# Appendix. The preferential sputtering ratio in linear cascade theory

A target made of two atomic species A and B, with masses $M_A$ and $M_B$, is bombarded by ions. The partial yield $Y_i$ is the mean number of atoms of species $i$ ejected per incident ion. We obtain $Y_A/Y_B$ by finding how the collision cross sections depend on the masses, solving the transport equation for the flux of slow recoil atoms, and counting the atoms of this flux that cross the surface barrier.

## 1. Premises and conventions

The indices $i$ and $j$ take the values A and B. In a quantity that describes a collision, the first index denotes the moving atom and the second the struck atom. The symbol $E$ denotes a kinetic energy in the frame of the target, measured inside it.

**P1. Medium.** The target is a random mixture of total number density $n$, with nonzero atomic fractions $c_A$ and $c_B=1-c_A$. These are the fractions in the surface layer. They are uniform over the region in which the cascades that feed the surface develop.

**P2. Linear cascade.** Atoms move freely between classical, nonrelativistic, elastic binary collisions, in each of which the struck atom is initially at rest. Moving atoms do not collide with one another. No energy is lost to electrons, and no binding energy is spent in setting an atom in motion inside the medium.

**P3. Power-law scattering.** Let $E_r$ be the kinetic energy of relative motion, $\theta$ the deflection angle in the centre-of-mass frame, and $\tau=\sin^2(\theta/2)$. The differential cross section is

$$
d\sigma_{ij}=b_{ij}\,E_r^{-2m}\,\tau^{-1-m}\,d\tau ,\qquad 0<\tau\le 1 . \tag{1}
$$

The exponent $m$ is the same for all pairs and lies in the range $0<m<1/2$. The positive constant $b_{ij}$ describes the interaction of the pair. The relative motion is the same whichever partner was at rest in the target, so $b_{AB}=b_{BA}$.

**P4. Source.** The ions are represented by a stationary, uniform and isotropic source of primary recoils. It creates $Q_i(E)\,dE$ moving atoms of species $i$ per unit volume and time, with

$$
Q_i(E)=\frac{P}{E_0^{2}}\,f_i\!\left(\frac{E}{E_0}\right),\qquad \sum_i\int_0^1 x\,f_i(x)\,dx=1 . \tag{2}
$$

The functions $f_i$ are infinitely differentiable and non-negative, and they vanish near $x=0$ and for $x\ge1$. Thus $E_0$ bounds the primary energies and $P$ is the power supplied per unit volume. For an ion flux $J_0$ we write $P=J_0F$, where $F$ is the energy given to atomic motion per ion and per unit depth.

**P5. Surface.** The surface is a plane, and the flux that reaches it from inside is taken to be that of the unbounded medium defined by P1 to P4. An atom of species $i$ escapes if the kinetic energy of its motion along the outward normal exceeds the surface binding energy $U_i$. Both binding energies are small compared with $E_0$.

## 2. Mass dependence of the cross section

The exponent in Eq. (1) is tied to the range of the force as follows. For a repulsive potential proportional to $r^{-1/m}$, the transverse impulse collected along a straight path with impact parameter $p$ and relative speed $u$ is proportional to $p^{-1/m}/u$. Division by the momentum of relative motion gives $\theta\propto p^{-1/m}/E_r$. Hence $\pi p^2\propto(E_r\theta)^{-2m}$, which at small angles is proportional to $E_r^{-2m}\tau^{-m}$. Its differential has the form of Eq. (1), and P3 adopts that form at all angles.

The transport equation needs the cross section in terms of the energy $E=M_iu^2/2$ of the moving atom and the energy $T$ given to the struck atom. The centre of mass moves with speed $u_c=M_iu/(M_i+M_j)$. In the centre-of-mass frame the struck atom has speed $u_c$, and the collision turns its velocity through $\theta$. In the target frame it therefore acquires a speed equal to twice $u_c\sin(\theta/2)$, so that

$$
T=\gamma_{ij}E\,\tau ,\qquad \gamma_{ij}=\frac{4M_iM_j}{(M_i+M_j)^2},\qquad E_r=\frac{M_j}{M_i+M_j}\,E . \tag{3}
$$

The last relation is the definition of $E_r$ as half the reduced mass times $u^2$. We have $\gamma_{AA}=\gamma_{BB}=1$, and we abbreviate $\gamma_{AB}=\gamma_{BA}$ as $\gamma$.

By Eq. (3), $\tau^{-1-m}d\tau=(\gamma_{ij}E)^m\,T^{-1-m}dT$. The mass factors that arise in Eq. (1) combine to

$$
\left(\frac{M_i+M_j}{M_j}\right)^{2m}\gamma_{ij}^{\,m}=\left(\frac{4M_i}{M_j}\right)^{m},
$$

and the cross section becomes

$$
d\sigma_{ij}=C_{ij}\,E^{-m}\,T^{-1-m}\,dT ,\qquad C_{ij}=4^m\,b_{ij}\left(\frac{M_i}{M_j}\right)^{m}, \tag{4}
$$

for $0<T\le\gamma_{ij}E$. The symmetry of $b_{ij}$ removes the interaction strength from the ratio of the two unlike-pair coefficients:

$$
\frac{C_{BA}}{C_{AB}}=\left(\frac{M_B}{M_A}\right)^{2m}. \tag{5}
$$

## 3. The transport equation and its moments

Let $\psi_i(E)\,dE$ be the scalar flux of moving atoms of species $i$, that is, their number density in the interval $dE$ multiplied by their speed. By P1 and P4 the flux is uniform and isotropic. Collisions of these atoms with resting atoms of species $j$ occur at the rate $n c_j\,\psi_i\,dE\,d\sigma_{ij}$ per unit volume.

Take a function $\varphi(E)$ with $\varphi(0)=0$, and sum it over all moving atoms of species $i$ in a unit volume. Three processes change this sum. The source adds atoms. A moving atom of species $i$ drops from $E$ to $E-T$ in a collision. A resting atom of species $i$ is struck by a moving atom of either species and starts with energy $T$. In the stationary state the three rates add to zero:

$$
\begin{aligned}
0={}&\int dE\,Q_i(E)\,\varphi(E)\\
&+n\sum_j c_j\int dE\,\psi_i(E)\int d\sigma_{ij}\,\big[\varphi(E-T)-\varphi(E)\big]\\
&+n\,c_i\sum_j\int dE\,\psi_j(E)\int d\sigma_{ji}\,\varphi(T).
\end{aligned}\tag{6}
$$

This is the linear Boltzmann equation in integrated form. The total cross section diverges at small $T$, but the inner integrals in Eq. (6) converge for differentiable $\varphi$, because the factors that multiply $d\sigma$ then vanish at least as fast as $T$.

Neither partner leaves a collision with more energy than the moving atom brought in, so $\psi_i$ vanishes above $E_0$. We seek the solution that grows no faster than some power of $1/E$ as $E\to0$. The moments

$$
\Psi_i(s)=\int_0^\infty E^{\,s-2m}\,\psi_i(E)\,dE ,\qquad q_i(s)=\int_0^\infty E^{\,s}\,Q_i(E)\,dE \tag{7}
$$

then exist when the real part of the complex variable $s$ is large enough. By Eq. (2), $q_i(s)=PE_0^{s-1}\int_0^1x^sf_i(x)\,dx$. This function is analytic for all $s$, and $q_A(1)+q_B(1)=P$. Repeated integration by parts shows that it decreases faster than any power of $|\mathrm{Im}\,s|$ along vertical lines.

Now choose $\varphi=E^s$ and put $T=tE$, which turns Eq. (4) into $d\sigma_{ij}=C_{ij}E^{-2m}t^{-1-m}dt$. Each double integral in Eq. (6) factorises into a moment $\Psi$ and one of the two functions

$$
L(s,y)=\int_0^{y}t^{-1-m}\big[1-(1-t)^s\big]\,dt ,\qquad
R(s,y)=\int_0^{y}t^{\,s-1-m}\,dt=\frac{y^{\,s-m}}{s-m}, \tag{8}
$$

where $y=1$ for like pairs and $y=\gamma$ for unlike pairs. Here $L$ describes the slowing down of the moving atom and $R$ the creation of the recoil. Both are analytic for $\mathrm{Re}\,s>m$. With the abbreviations

$$
H=L-R,\qquad w_A=c_A\,C_{BA},\qquad w_B=c_B\,C_{AB}, \tag{9}
$$

Eq. (6) becomes a pair of linear algebraic equations,

$$
n\sum_j D_{ij}(s)\,\Psi_j(s)=q_i(s), \tag{10}
$$

whose matrix, with rows and columns in the order A, B, is

$$
D(s)=\begin{pmatrix}
c_AC_{AA}H(s,1)+w_BL(s,\gamma) & -\,w_AR(s,\gamma)\\
-\,w_BR(s,\gamma) & c_BC_{BB}H(s,1)+w_AL(s,\gamma)
\end{pmatrix}. \tag{11}
$$

The solution $\Psi=D^{-1}q/n$ continues the moments analytically to the half-plane $\mathrm{Re}\,s>m$, apart from poles at the zeros of $\det D$.

## 4. The flux at low energy

### The pole at $s=1$

For $s=1$ the function $\varphi$ is the energy, and what the moving atom loses the recoil gains. Accordingly Eq. (8) gives

$$
L(1,y)=R(1,y)=g(y),\qquad g(y)=\frac{y^{\,1-m}}{1-m},
$$

and $H(1,y)=0$. The matrix and its adjugate reduce to

$$
D(1)=g(\gamma)\begin{pmatrix}w_B&-w_A\\-w_B&w_A\end{pmatrix},\qquad
\operatorname{adj}D(1)=g(\gamma)\begin{pmatrix}w_A&w_A\\w_B&w_B\end{pmatrix}, \tag{12}
$$

so the determinant vanishes at $s=1$. To find the order of this zero, expand $H(s,y)=(s-1)\,h(y)+O\big((s-1)^2\big)$. Differentiation under the integral sign gives

$$
h(y)=\int_0^{y}t^{-1-m}\big[-(1-t)\ln(1-t)-t\ln t\big]\,dt ,
$$

which is positive because both terms in the bracket are positive for $0<t<1$.

Adding the first row of Eq. (11) to the second leaves the determinant unchanged. The new second row has the entries $c_AC_{AA}H(s,1)+w_BH(s,\gamma)$ and $c_BC_{BB}H(s,1)+w_AH(s,\gamma)$. Both are of first order in $s-1$, so to this order the first row may be taken from Eq. (12). The result is

$$
\det D=(s-1)\,g(\gamma)\,K+O\big((s-1)^2\big),
$$

$$
K=\big(w_Ac_AC_{AA}+w_Bc_BC_{BB}\big)\,h(1)+2\,w_Aw_B\,h(\gamma). \tag{13}
$$

Since $K>0$, the zero is simple. Dividing the adjugate by the determinant and using $q_A(1)+q_B(1)=P$, we obtain

$$
\lim_{s\to1}\,(s-1)\,\Psi_i(s)=\frac{w_i\,P}{nK}. \tag{14}
$$

The two columns of the adjugate are equal, so this residue does not depend on how the source power is divided between the species.

### Absence of other poles with $\mathrm{Re}\,s\ge1$

Let $\mathrm{Re}\,s\ge1$ and $s\ne1$. Then $\mathrm{Re}\,(1-t)^s\le1-t$, $|y^{s-m}|\le y^{1-m}$ and $|s-m|>1-m$. It follows from Eq. (8) that

$$
\mathrm{Re}\,L(s,y)\ge g(y)>|R(s,y)| ,
$$

and hence that $\mathrm{Re}\,H(s,1)>0$. The entries of Eq. (11) therefore satisfy

$$
|D_{AA}|>w_B\,g(\gamma)>|D_{BA}| ,\qquad |D_{BB}|>w_A\,g(\gamma)>|D_{AB}| .
$$

The product of the diagonal entries exceeds that of the off-diagonal entries in modulus, so $\det D\ne0$.

Next consider a vertical strip whose left edge $\mathrm{Re}\,s=s_1$ lies between $m$ and $1$. In it $\mathrm{Re}\,L(s,y)\ge L(s_1,y)>0$, while $|R(s,y)|\le1/|\mathrm{Im}\,s|$. At large $|\mathrm{Im}\,s|$ the off-diagonal entries thus tend to zero and the diagonal entries stay away from zero, which makes $D^{-1}$ bounded there. The zeros of the analytic function $\det D$ in the strip are confined to a bounded region and are finite in number. We can therefore choose $\delta$ with $0<\delta<1-2m$ such that $s=1$ is the sole zero with $\mathrm{Re}\,s\ge1-\delta$.

### Inversion

By Eq. (7), $\Psi_i$ is the Mellin transform of $E^{1-2m}\psi_i$. The Mellin inversion theorem gives

$$
\psi_i(E)=\frac{E^{\,2m-1}}{2\pi\mathrm{i}}\int_{s_0-\mathrm{i}\infty}^{s_0+\mathrm{i}\infty}\Psi_i(s)\,E^{-s}\,ds ,
$$

where $s_0>1$ lies in the region of convergence of the moments. The rapid decrease of $q_i$ and the bound on $D^{-1}$ allow the path to be moved to $\mathrm{Re}\,s=1-\delta$. The move picks up the residue (14). On the new path $|E_0^{s-1}E^{-s}|=E^{-1}(E/E_0)^\delta$, and the rest of the integrand is absolutely integrable and independent of $E$ and $E_0$. Therefore

$$
\psi_i(E)=\frac{w_i\,P}{nK}\,E^{\,2m-2}\Big[1+O\big((E/E_0)^{\delta}\big)\Big]. \tag{15}
$$

For $E\ll E_0$ the two species have the same spectral shape, and Eqs. (5) and (9) fix the ratio of their fluxes:

$$
\frac{\psi_A(E)}{\psi_B(E)}=\frac{w_A}{w_B}=\frac{c_A}{c_B}\left(\frac{M_B}{M_A}\right)^{2m}. \tag{16}
$$

This ratio expresses a balance of energy exchange. The stopping cross section for an unlike pair is $S_{ij}=\int T\,d\sigma_{ij}=C_{ij}\,g(\gamma)\,E^{1-2m}$, so Eq. (16) is equivalent to $c_BS_{AB}\psi_A=c_AS_{BA}\psi_B$. Moving A atoms of a given energy pass energy to species B at the same rate as moving B atoms of that energy pass it to species A. By Eq. (5) the lighter species has the smaller of the two stopping cross sections, and it meets the balance with a larger flux per target atom.

## 5. Escape through the surface

Let $\mu$ be the cosine of the angle between the velocity of an atom and the outward normal. In an isotropic flux the fraction $d\mu/2$ lies in the interval $d\mu$, and projection on the normal contributes a factor $\mu$. The number of atoms that reach unit area of the surface per unit time is therefore $\psi_i\,dE\,\mu\,d\mu/2$.

By P5 an atom escapes if $\mu>0$ and $E\mu^2>U_i$. For $E>U_i$ the angular integral is

$$
\frac12\int_{\sqrt{U_i/E}}^{1}\mu\,d\mu=\frac14\left(1-\frac{U_i}{E}\right).
$$

Integrating over energy and dividing by the ion flux gives the partial yield,

$$
Y_i=\frac{1}{4J_0}\int_{U_i}^{\infty}\psi_i(E)\left(1-\frac{U_i}{E}\right)dE . \tag{17}
$$

The leading term of Eq. (15) requires the integral

$$
\int_{U}^{\infty}E^{\,2m-2}\left(1-\frac{U}{E}\right)dE
=U^{\,2m-1}\left(\frac{1}{1-2m}-\frac{1}{2-2m}\right)
=\frac{U^{\,2m-1}}{2(1-m)(1-2m)},
$$

which converges because $m<1/2$. The remainder in Eq. (15) leads to an integral of the same kind with $2m$ replaced by $2m+\delta$, and this converges because $\delta<1-2m$. With $P=J_0F$ we find

$$
Y_i=\frac{F}{8(1-m)(1-2m)\,nK}\;\frac{w_i}{U_i^{\,1-2m}}\;\Big[1+O\big((U_i/E_0)^{\delta}\big)\Big]. \tag{18}
$$

## 6. The yield ratio

The first factor in Eq. (18) is common to both species and cancels from their ratio. Inserting $w_A/w_B$ from Eq. (16), we obtain in the limit $U_A/E_0\to0$, $U_B/E_0\to0$

$$
\boxed{\;\frac{Y_A}{Y_B}=\frac{c_A}{c_B}\left(\frac{M_B}{M_A}\right)^{2m}\left(\frac{U_B}{U_A}\right)^{1-2m}\;} \tag{19}
$$

The result holds under P1 to P5: a random layer of uniform composition, a linear cascade of elastic collisions, one exponent $0<m<1/2$ for all pairs, an isotropic flux, and planar barriers far below the primary energies. The interaction strengths $b_{ij}$, the deposited energy $F$ and the source spectra $f_i$ have all dropped out.

We define the preferential sputtering ratio as the ratio of the yields per unit surface fraction,

$$
\rho=\frac{Y_A/c_A}{Y_B/c_B}=\left(\frac{M_B}{M_A}\right)^{2m}\left(\frac{U_B}{U_A}\right)^{1-2m}. \tag{20}
$$

Both exponents are positive. At equal binding energies the lighter species is ejected preferentially, and at equal masses the more weakly bound one is. The two effects cancel, so that $\rho=1$, when

$$
\frac{U_A}{U_B}=\left(\frac{M_B}{M_A}\right)^{2m/(1-2m)}. \tag{21}
$$

To find the surface composition under continued bombardment, we add two premises. The binding energies do not depend on composition. The uniform surface layer contains a fixed number $N$ of atoms per unit area, its losses being replaced from a bulk with fractions $c_A^{\,b}$ and $c_B^{\,b}$, with no other exchange of atoms. Conservation of species A then gives, with the dot denoting a time derivative,

$$
N\dot c_A=J_0\big[(Y_A+Y_B)\,c_A^{\,b}-Y_A\big]
=J_0\,Y_B\,c_B^{\,b}\left(\frac{c_A^{\,b}}{c_B^{\,b}}-\rho\,\frac{c_A}{c_B}\right).
$$

The last bracket decreases monotonically with $c_A$ and changes sign once. The layer therefore approaches the stable stationary composition

$$
c_A^{\,\infty}=\frac{c_A^{\,b}}{c_A^{\,b}+\rho\,c_B^{\,b}}, \tag{22}
$$

at which the sputtered flux has the composition of the bulk.

## 7. Numerical illustration: a Ga–As surface layer

Take a random Ga–As layer with A = Ga and B = As, and with the scattering exponent $m$ = 0.05. The masses are $M_{\mathrm{Ga}}$ = 69.723 amu and $M_{\mathrm{As}}$ = 74.922 amu. The bulk Ga fraction is 0.5, and the surface layer starts with the same composition. For the surface binding energies we assume the model values $U_{\mathrm{Ga}}$ = 3.0 eV and $U_{\mathrm{As}}$ = 2.5 eV. Results that depend on these two values are properties of the model and not of the compound GaAs.

The mass factor $(M_{\mathrm{As}}/M_{\mathrm{Ga}})^{2m}$ equals 1.0072 and favours Ga, the lighter species. The binding factor $(U_{\mathrm{As}}/U_{\mathrm{Ga}})^{1-2m}$ equals 0.8487 and favours As. By Eq. (20) their product is

$\rho$ = 0.855,

which is also the initial value of $Y_{\mathrm{Ga}}/Y_{\mathrm{As}}$, since the two surface fractions start out equal. The model layer thus loses As preferentially, and the initial Ga fraction of the sputtered flux is $\rho/(1+\rho)$ = 0.461.

The contribution of the binding energies to $\ln\rho$ is 23 times as large in magnitude as that of the masses. By Eq. (21), a Ga binding energy that exceeded the As value by 0.80 % would be enough to cancel the mass effect.

Would the model layer still lose As preferentially with another scattering exponent? The plot shows $\rho$ and its two factors against $m$, with the masses unchanged and the assumed binding energies held at $U_{\mathrm{Ga}}$ = 3.0 eV and $U_{\mathrm{As}}$ = 2.5 eV. As $m$ grows, the binding factor approaches 1 and the mass factor rises, so that $\rho$ passes through 1 at $m$ = 0.36, above which Ga is ejected preferentially.

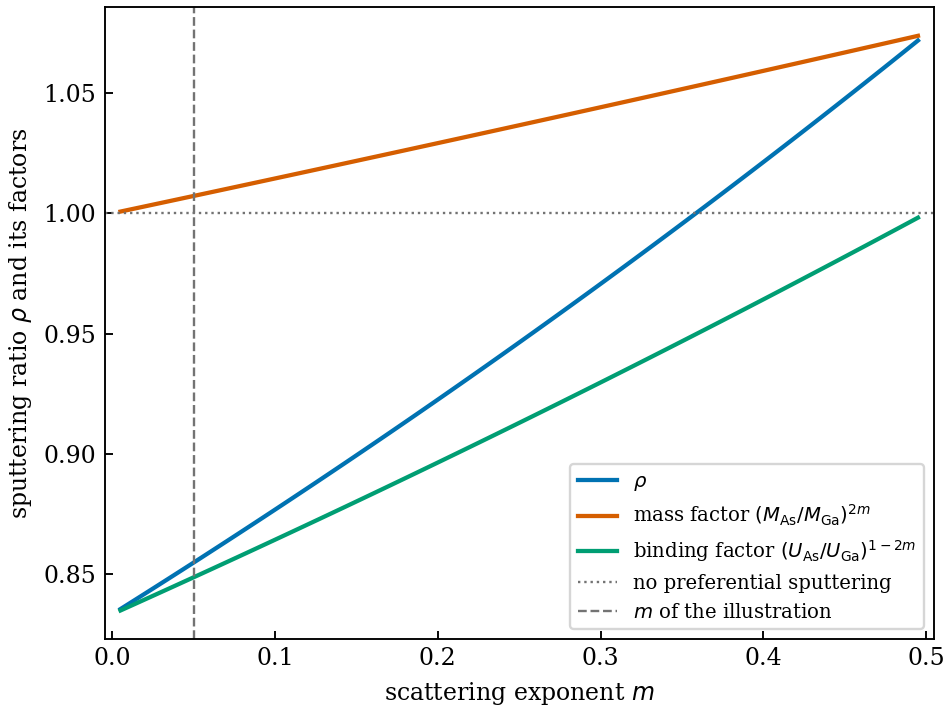

Under continued bombardment the model layer becomes richer in Ga. Its stationary fractions follow from Eq. (22) as $c_{\mathrm{Ga}}^{\,\infty}$ = 0.539 and $c_{\mathrm{As}}^{\,\infty}$ = 0.461, and at this composition Eq. (19) gives equal partial yields of Ga and As.